\section*{Two dies on one substrate: what a change does to the thermal coupling}

A SiC transistor die (1) and a silicon diode die (2) share a copper-bonded ceramic. Let $R_{ij}$ be the temperature rise of die $i$ above ambient per watt dissipated in die $j$. Four changes are proposed:
\begin{enumerate}
\item The diode die is thinned from 0.4 mm to 0.2 mm.
\item The heat-transfer coefficient to ambient is doubled.
\item The transistor temperature is read over a narrow strip instead of the whole die.
\item The transistor heat is then confined to that same strip.
\end{enumerate}
How do $R_{12}$ and $R_{21}$ respond? Changes 1 to 3 each start from the base case; change 4 is added to change 3.

\subsection*{The tool: reciprocity}

Let $w_j$ be the heat-source distribution of die $j$, normalized to $\int w_j\,dV=1$, and $\theta_j$ the steady temperature rise per watt in that die. With outward normal $\mathbf n$,
\begin{equation}
-\nabla\cdot(\mathbf k\nabla\theta_j)=w_j,\qquad
-\mathbf n\cdot\mathbf k\nabla\theta_j=h\theta_j \ \text{on the surface}.
\end{equation}
The premises are a symmetric conductivity tensor $\mathbf k$, a fixed $h\ge 0$ that is positive on part of the surface, both independent of temperature, and continuous temperature and normal flux at internal interfaces. The temperature of die $i$ is averaged with its own source weight, so $R_{ij}=\int w_i\theta_j\,dV$. Multiplying the equation for $\theta_j$ by $\theta_i$ and integrating by parts gives
\begin{equation}
R_{ji}=\int\nabla\theta_i\cdot\mathbf k\nabla\theta_j\,dV+\int h\,\theta_i\theta_j\,dA .
\end{equation}
The right side is unchanged when $i$ and $j$ are exchanged. Hence $R_{ij}=R_{ji}$.

Now change $h$ to $h+\Delta h$ and mark the new quantities with a prime. Multiply the equation for $\theta_1$ by $\theta_2'$, multiply the equation for $\theta_2'$ by $\theta_1$, integrate both and subtract. The conduction terms cancel, and $R_{21}=R_{12}$ leaves
\begin{equation}
R_{12}'-R_{12}=-\int\Delta h\,\theta_1\theta_2'\,dA .
\label{eq:response}
\end{equation}

\subsection*{A model that gives sizes}

Treat the substrate as a strip of length $L=$ 40 mm, width $w=$ 10 mm and thickness $t=$ 1 mm, with uniform temperature over each cross-section. Its assumed effective conductivity is $k_p=$ 200 W\,m$^{-1}$\,K$^{-1}$. The underside is cooled with an assumed $h=$ 5000 W\,m$^{-2}$\,K$^{-1}$; all other surfaces are insulated. The dies span the full width, the transistor from $a_1=$ 5 mm to $b_1=$ 10 mm and the diode from $a_2=$ 20 mm to $b_2=$ 30 mm. Heat is released uniformly on each die top and crosses the die vertically; the joints have no resistance.

Put $g=k_pwt$ and $m=\sqrt{hw/g}$, so that $1/m=$ 6.32 mm. One watt entering at $y$ produces, at $x\le y$, the rise
\begin{equation}
\frac{\cosh(mx)\,\cosh[m(L-y)]}{g\,m\sinh(mL)} .
\end{equation}
This has zero slope at $x=0$; its mirror form for $x\ge y$ has zero slope at $x=L$, and the slope drops by $1/g$ at $y$. An unpowered die carries no vertical heat flow, so its top has the temperature of the strip below. Averaging over both footprints gives
\begin{equation}
R_{12}=R_{21}=\frac{C_1C_2}{g\,m\sinh(mL)},
\end{equation}
\begin{equation}
C_1=\frac{\sinh(mb_1)-\sinh(ma_1)}{m(b_1-a_1)},\qquad
C_2=\frac{\sinh[m(L-a_2)]-\sinh[m(L-b_2)]}{m(b_2-a_2)} .
\end{equation}
The base value is 0.125 K/W: 20 W in either die warms the other by 2.49 K.

\subsection*{Change 1: thinner diode}

\textbf{Reasoning.} The diode's thickness enters its self-resistance $R_{22}$ through the vertical path, but neither coupling. $R_{22}$ must fall; $R_{12}$ and $R_{21}$ stay put.

\textbf{Calculation.} With $k_{\mathrm{Si}}=$ 130 W\,m$^{-1}$\,K$^{-1}$ (compiled value, Ioffe Institute), $R_{22}$ falls by
\begin{equation}
\frac{\Delta d}{k_{\mathrm{Si}}\,w(b_2-a_2)},
\end{equation}
which is 0.0154 K/W.

\subsection*{Change 2: doubled cooling}

\textbf{Reasoning.} Both rises in Eq.~(\ref{eq:response}) are positive, so the coupling falls. For its size, place each source at its die centre, a distance $s$ apart, and keep the growing exponential in each hyperbolic function. Then $R_{12}\approx e^{-ms}/(2gm)$. Doubling $h$ multiplies $m$ by $\sqrt2$, so the estimated ratio of new to old coupling is $e^{-(\sqrt2-1)ms}/\sqrt2=$ 0.225.

\textbf{Calculation.} The full formula gives a ratio of 0.239. The coupling loses more than half its value, equally in both directions.

The heat-transfer coefficient $h$ is varied in the plot of the coupling $R_{12}=R_{21}$, with $k_p=$ 200 W\,m$^{-1}$\,K$^{-1}$ and the strip dimensions and die positions of the base case held fixed. The full formula falls ever more steeply on the logarithmic scales as cooling improves. The estimate lies below it throughout, but drops by a similar factor between the two marked values, the base $h$ and its double.

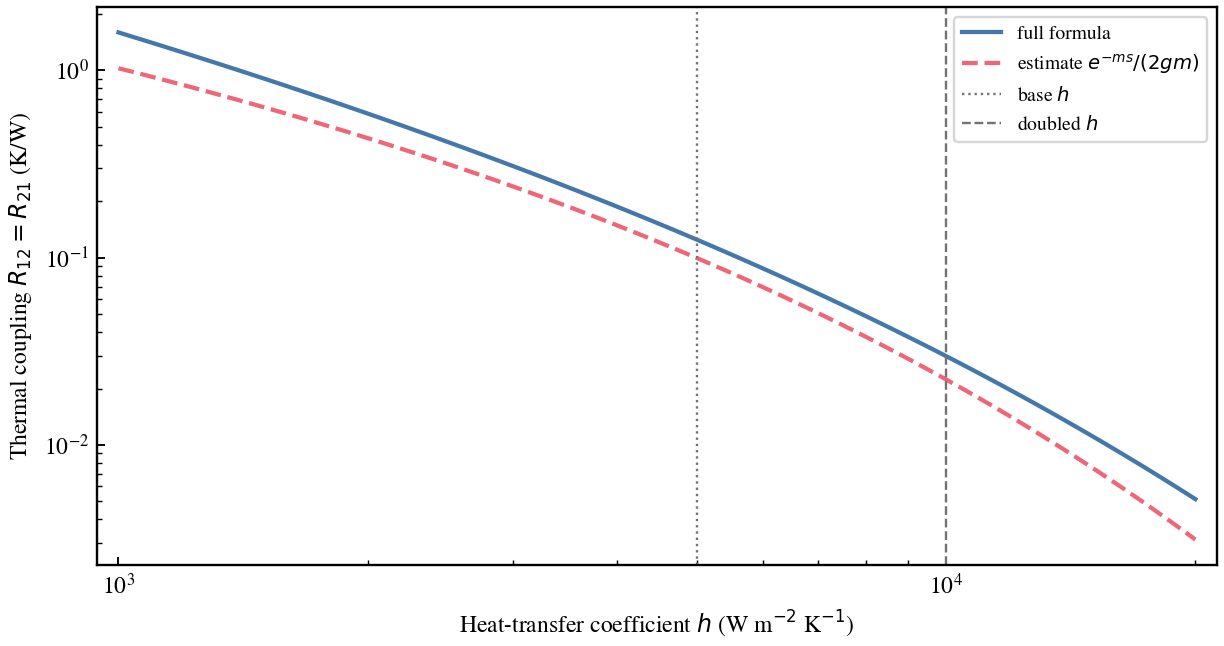

\subsection*{Change 3: a local temperature reading}

\textbf{Reasoning.} Read the transistor over the 1 mm of its top nearest the diode. Diode heating varies as $\cosh(mx)$ there and grows toward the diode, so $R_{12}$ rises. The transistor's heat source is untouched, so $R_{21}$ stays. Since $\cosh$ is convex, its die average is at least its value at the die centre; with $\cosh(u+v)\le e^v\cosh u$ for $v\ge0$, the factor of increase is at most $e^{m(b_1-a_1)/2}=$ 1.48.

\textbf{Calculation.} Replacing $C_1$ by the strip average of $\cosh(mx)$ multiplies $R_{12}$ by 1.28. The two couplings now differ because reading and source have different weights.

\subsection*{Change 4: heat confined to the same strip}

\textbf{Reasoning.} The weights match again, so reciprocity requires $R_{21}$ to rise to the new $R_{12}$.

\textbf{Calculation.} The source average now replaces $C_1$ in $R_{21}$ as well, giving the same factor.

\begin{center}
\begin{tabular}{lcc}
Case & $R_{12}$ (K/W) & $R_{21}$ (K/W)\\ \hline
Base & 0.125 & 0.125\\
1. Thinner diode & 0.125 & 0.125\\
2. Doubled $h$ & 0.0298 & 0.0298\\
3. Local reading & 0.160 & 0.125\\
4. Local reading and heat & 0.160 & 0.160
\end{tabular}
\end{center}